## How does the reflection of a graded PML above a silicon antenna follow from Maxwell's equations?

I am simulating a silicon optical antenna that radiates upward into air. I want to end the air region with a perfectly matched layer of thickness $d$, backed by a perfect conductor. Its conductivity grows as $\sigma_{\max}(x/d)^m$, where $x$ is the depth inside the layer.

I would like to derive the reflection of this layer before any grid is introduced. Does the grading itself reflect? Is the resulting exponential an amplitude or a power? Do I insert the impedance of air or of silicon? And how do I choose $\sigma_{\max}$ for a given range of emission angles?

---

## Answer

For a propagating plane wave arriving at angle $\theta$ from the layer normal, the **magnitude of the amplitude reflection coefficient** is

$$
|r(\theta)|=\exp\!\left[-\frac{2\eta\,\sigma_{\max}d\cos\theta}{m+1}\right],\qquad \eta=\sqrt{\mu/\epsilon}.
$$

The power reflectance is its square. The grading does not reflect in the continuum, and $\epsilon$, $\mu$ and $\eta$ belong to the medium that touches the layer, which here is air. The derivation follows.

### 1. Premises and conventions

- Fields vary in time as $e^{-i\omega t}$ with $\omega>0$. A wave travelling towards $+x$ therefore has the factor $e^{+ik_xx}$ with $k_x>0$.
- The region $x<0$ is a uniform, isotropic, lossless medium with real positive $\epsilon$ and $\mu$. Its wavenumber is $k=\omega\sqrt{\mu\epsilon}$.
- The layer fills $0<x<d$, is unbounded sideways, and has the same $\epsilon$ and $\mu$. In it, every derivative $\partial_x$ in Maxwell's equations is replaced by
$$
D=\frac{1}{s(x)}\frac{\partial}{\partial x},\qquad s(x)=1+\frac{i\sigma(x)}{\omega\epsilon},\qquad \sigma(x)=\sigma_{\max}\left(\frac{x}{d}\right)^m,
$$
with $\sigma_{\max}>0$ and $m\ge 0$. For $x<0$, $s=1$.
- A perfect electric conductor at $x=d$ forces the tangential electric field to vanish there.
- The fields are continuous functions of position that solve these equations, so no grid spacing enters.

Let the $z$ axis point along the tangential part of the wave vector. Then all fields share the factor $e^{ik_zz}$, nothing depends on $y$, and

$$
k_z=k\sin\theta,\qquad k_x=k\cos\theta,\qquad 0\le\theta<\pi/2 .
$$

### 2. One equation for both polarisations

With the stretched curl, the source-free equations are $\nabla_s\times\mathbf E=i\omega\mu\mathbf H$ and $\nabla_s\times\mathbf H=-i\omega\epsilon\mathbf E$.

**Electric field along $y$.** Write $E_y=\psi(x)e^{ik_zz}$. The $x$ and $z$ components of the first equation give

$$
H_x=-\frac{k_z}{\omega\mu}E_y,\qquad H_z=\frac{1}{i\omega\mu}DE_y .
$$

The $y$ component of the second equation is $\partial_zH_x-DH_z=-i\omega\epsilon E_y$. Inserting $H_x$ and $H_z$ and multiplying by $i\omega\mu$ gives

$$
k_z^2\psi-D^2\psi=k^2\psi .
$$

**Magnetic field along $y$.** Write $H_y=\psi(x)e^{ik_zz}$. Now the second equation gives

$$
E_x=\frac{k_z}{\omega\epsilon}H_y,\qquad E_z=\frac{i}{\omega\epsilon}DH_y ,
$$

and the $y$ component of the first, $\partial_zE_x-DE_z=i\omega\mu H_y$, becomes the same equation after multiplication by $\omega\epsilon/i$.

Since $k^2-k_z^2=k_x^2$, both polarisations obey

$$
\frac1s\frac{d}{dx}\left(\frac1s\frac{d\psi}{dx}\right)+k_x^2\psi=0. \tag{1}
$$

### 3. What the conductivity means

At normal incidence, with $E_y=\psi$, the field equations reduce to

$$
\frac{dE_y}{dx}=i\omega(\mu s)H_z,\qquad \frac{dH_z}{dx}=i\omega(\epsilon s)E_y .
$$

The layer then acts as a medium with permittivity $\epsilon s=\epsilon+i\sigma/\omega$ and permeability $\mu s$. The first is the permittivity of a conductor with conductivity $\sigma$ in this time convention, which is why $\sigma$ is measured in S/m. The second adds a magnetic loss in the same proportion. Their ratio gives the impedance

$$
\sqrt{\frac{\mu s}{\epsilon s}}=\sqrt{\frac{\mu}{\epsilon}}=\eta
$$

at every depth. This is the matching condition at normal incidence. The next two steps establish matching at every propagating angle.

### 4. Solving the graded layer

Define the stretched coordinate

$$
X(x)=\int_0^x s(x')\,dx' .
$$

Then $dX/dx=s$, so that for any differentiable function $f$,

$$
D f(X(x))=\frac1s\,f'(X)\,s=f'(X).
$$

Applying this twice to $e^{\pm ik_xX}$ gives $D^2e^{\pm ik_xX}=-k_x^2e^{\pm ik_xX}$. Both functions satisfy equation (1), with no condition that $\sigma$ vary slowly.

They are also linearly independent for $k_x\ne0$. Equation (1) is linear and of second order, so its general solution in the layer is

$$
\psi=C e^{ik_xX(x)}+G e^{-ik_xX(x)} .
$$

The solution has two separate parts, one going inward and one going outward. The grading does not convert one into the other, because $C$ and $G$ are constants throughout the layer.

### 5. The entrance face does not reflect

In the adjoining medium,

$$
\psi=A e^{ik_xx}+B e^{-ik_xx}.
$$

At $x=0$ the tangential fields are continuous: a jump would make their $x$ derivative unbounded, while the field equations set that derivative equal to bounded quantities. By step 2, the tangential fields are $\psi$ and a constant times $D\psi$. The constant is the same on both sides because $\epsilon$ and $\mu$ are the same.

With $X(0)=0$, continuity of $\psi$ and of $D\psi$ gives

$$
A+B=C+G,\qquad ik_x(A-B)=ik_x(C-G).
$$

Since $k_x\ne0$, it follows that $C=A$ and $G=B$. The incident wave enters with its full amplitude, and any returning wave leaves with its full amplitude. This remains true for $m=0$, where $\sigma$ jumps at the entrance.

The origin of the reflection is therefore the conductor at $x=d$.

### 6. Reflection from the backing

Let $r=B/A$, the ratio of reflected to incident $\psi$ at $x=0$.

For the electric field along $y$, the conductor requires $\psi(d)=0$:

$$
e^{ik_xX(d)}+r\,e^{-ik_xX(d)}=0
\quad\Longrightarrow\quad r=-e^{2ik_xX(d)} .
$$

For the magnetic field along $y$, the tangential electric field is proportional to $D\psi$, so $D\psi=0$ at $x=d$:

$$
ik_x\left[e^{ik_xX(d)}-r\,e^{-ik_xX(d)}\right]=0
\quad\Longrightarrow\quad r=+e^{2ik_xX(d)} .
$$

The two polarisations differ by a sign in this definition of $r$. Their magnitudes are equal.

The stretched thickness follows from the power-law integral:

$$
\int_0^d\sigma_{\max}\left(\frac{x}{d}\right)^m dx=\frac{\sigma_{\max}d}{m+1},
\qquad
X(d)=d+\frac{i}{\omega\epsilon}\frac{\sigma_{\max}d}{m+1}.
$$

Substitution gives

$$
r=\mp\,e^{2ikd\cos\theta}
\exp\!\left[-\frac{2k\cos\theta}{\omega\epsilon}\,\frac{\sigma_{\max}d}{m+1}\right].
$$

The upper sign belongs to $E_y$, the lower to $H_y$. Finally,

$$
\frac{k}{\omega\epsilon}=\frac{\omega\sqrt{\mu\epsilon}}{\omega\epsilon}=\sqrt{\frac{\mu}{\epsilon}}=\eta ,
$$

and the first exponential has magnitude one for real $\theta$. Hence

$$
\boxed{|r(\theta)|=\exp\!\left[-\frac{2\eta\,\sigma_{\max}d\cos\theta}{m+1}\right]} \tag{2}
$$

The factor 2 counts the way in and the way back. The factor $\cos\theta$ appears because the stretch multiplies the normal coordinate, along which the phase advances at the rate $k\cos\theta$.

### 7. Amplitude or power?

For $E_y=\psi$, the time-averaged power flow along $x$ in the adjoining medium is

$$
S_x=\tfrac12\operatorname{Re}(E_yH_z^*)
=\frac{k_x}{2\omega\mu}\operatorname{Re}\left[(a+b)(a^*-b^*)\right],
$$

with $a=Ae^{ik_xx}$ and $b=Be^{-ik_xx}$. The cross terms $ba^*-ab^*$ are imaginary, so

$$
S_x=\frac{k_x}{2\omega\mu}\left(|A|^2-|B|^2\right)
=\frac{k_x|A|^2}{2\omega\mu}\left(1-|r|^2\right).
$$

For $H_y=\psi$, the same calculation with $S_x=-\tfrac12\operatorname{Re}(E_zH_y^*)$ replaces $\mu$ by $\epsilon$ in the prefactor. In both cases the power reflectance is

$$
|r|^2=\exp\!\left[-\frac{4\eta\,\sigma_{\max}d\cos\theta}{m+1}\right].
$$

A tolerance $P$ on reflected power therefore corresponds to an amplitude tolerance $\rho=\sqrt P$.

### 8. From one plane wave to an antenna

The field of the antenna at the plane $x=0$ can be written as a superposition of plane waves with different tangential wave vectors and two polarisations. The layer is uniform along its face, so it preserves each tangential wave vector, and each component acquires its own $r$.

The powers of the propagating components add. Components with different tangential wave vectors are orthogonal when integrated over the plane. For one tangential wave vector, the two polarisations contribute separately to

$$
S_x=\tfrac12\operatorname{Re}(E_yH_z^*-E_zH_y^*),
$$

because the first product belongs to one polarisation and the second to the other.

Suppose that all propagating components lie within $0\le\theta\le\theta_m$, with $\theta_m<\pi/2$. Equation (2) grows with $\theta$ in this range, so the power they carry back is at most $|r(\theta_m)|^2$ times the power they bring. Setting $|r(\theta_m)|=\rho$, with $0<\rho<1$, and solving for the conductivity gives

$$
\sigma_{\max}=\frac{(m+1)\ln(1/\rho)}{2\eta d\cos\theta_m}. \tag{3}
$$

At any other propagating angle, the same layer has

$$
|r(\theta)|=\rho^{\cos\theta/\cos\theta_m}. \tag{4}
$$

Three further consequences help in setting up the layer:

1. **Profile.** At fixed frequency, angle and thickness, $r$ depends on $\sigma(x)$ through its integral. Changing $m$ while keeping $\sigma_{\max}/(m+1)$ fixed leaves the continuum reflection unchanged.
2. **Frequency.** If $\epsilon$, $\mu$ and $\sigma$ do not depend on frequency, neither does $|r|$ at fixed angle. The factor $1/\omega$ in the stretch cancels the factor $\omega$ in $k$.
3. **Evanescent components.** For $k_z>k$, put $k_x=i\kappa$ with $\kappa=\sqrt{k_z^2-k^2}$. The same boundary conditions give $|r|=e^{-2\kappa d}$. The conductivity changes the phase of $r$, while the real thickness sets its magnitude.

### 9. Numerical illustration: air above the silicon antenna

Place the entrance of the layer in the air, above all silicon. The medium touching the layer is then air, modelled here by $\epsilon=\epsilon_0$ and $\mu=\mu_0$. Silicon influences which plane waves arrive and with what amplitudes, but its permittivity does not enter $r$. The impedance to insert is

$\eta_0=\sqrt{\mu_0/\epsilon_0}=$ 376.7 Ω.

Take these design conditions:

- vacuum wavelength: 1550 nm
- layer thickness: 1000 nm
- grading exponent: $m=$ 3
- steepest emission angle to be covered: $\theta_m=$ 60°
- permitted amplitude reflection at that angle: $\rho=$ 10⁻⁴

Equation (3) gives

$\sigma_{\max}=$ 9.78 × 10⁴ S/m.

The integrated conductivity is $\sigma_{\max}d/(m+1)=$ 0.0244 S. Multiplication by $2\eta_0\cos\theta_m$ gives the exponent 9.21, and $e^{-\text{exponent}}$ returns the permitted amplitude 1.00 × 10⁻⁴.

At the chosen wavelength, the stretch factor at the backing is $s(d)=1+i\,b$ with $b=\sigma_{\max}/(\omega\epsilon_0)=$ 9.09.

The same layer then has these continuum reflections:

| Angle from the normal | Amplitude $\lvert r\rvert$ | Power $\lvert r\rvert^2$ |
|---|---|---|
| 0° | 1.00 × 10⁻⁸ | 1.00 × 10⁻¹⁶ |
| 60° | 1.00 × 10⁻⁴ | 1.00 × 10⁻⁸ |
| 80° | 0.0408 | 0.00167 |

The last row lies outside the design range, and its reflection exceeds the permitted value. To cover that angle with the same thickness, exponent $m$ and amplitude tolerance, replace $\theta_m$ in equation (3) by 80°. The required peak conductivity becomes 2.82 × 10⁵ S/m.

Both curves rise towards $|r|=1$ at grazing incidence, and each crosses the permitted amplitude at its own design angle. They show the continuum reflection of equation (2) for the two peak conductivities, with $d=$ 1000 nm, $m=$ 3 and $\rho=$ 10⁻⁴ held fixed. The larger conductivity lowers the reflection at every angle short of grazing.

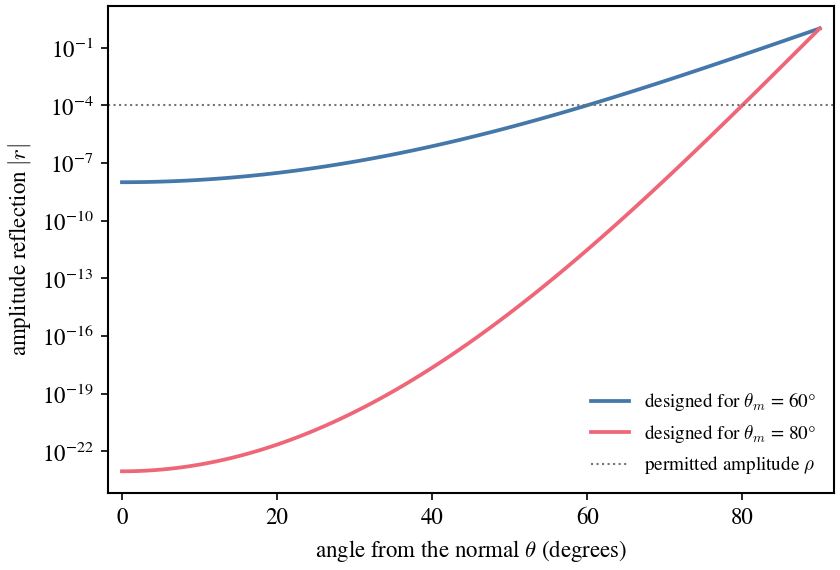

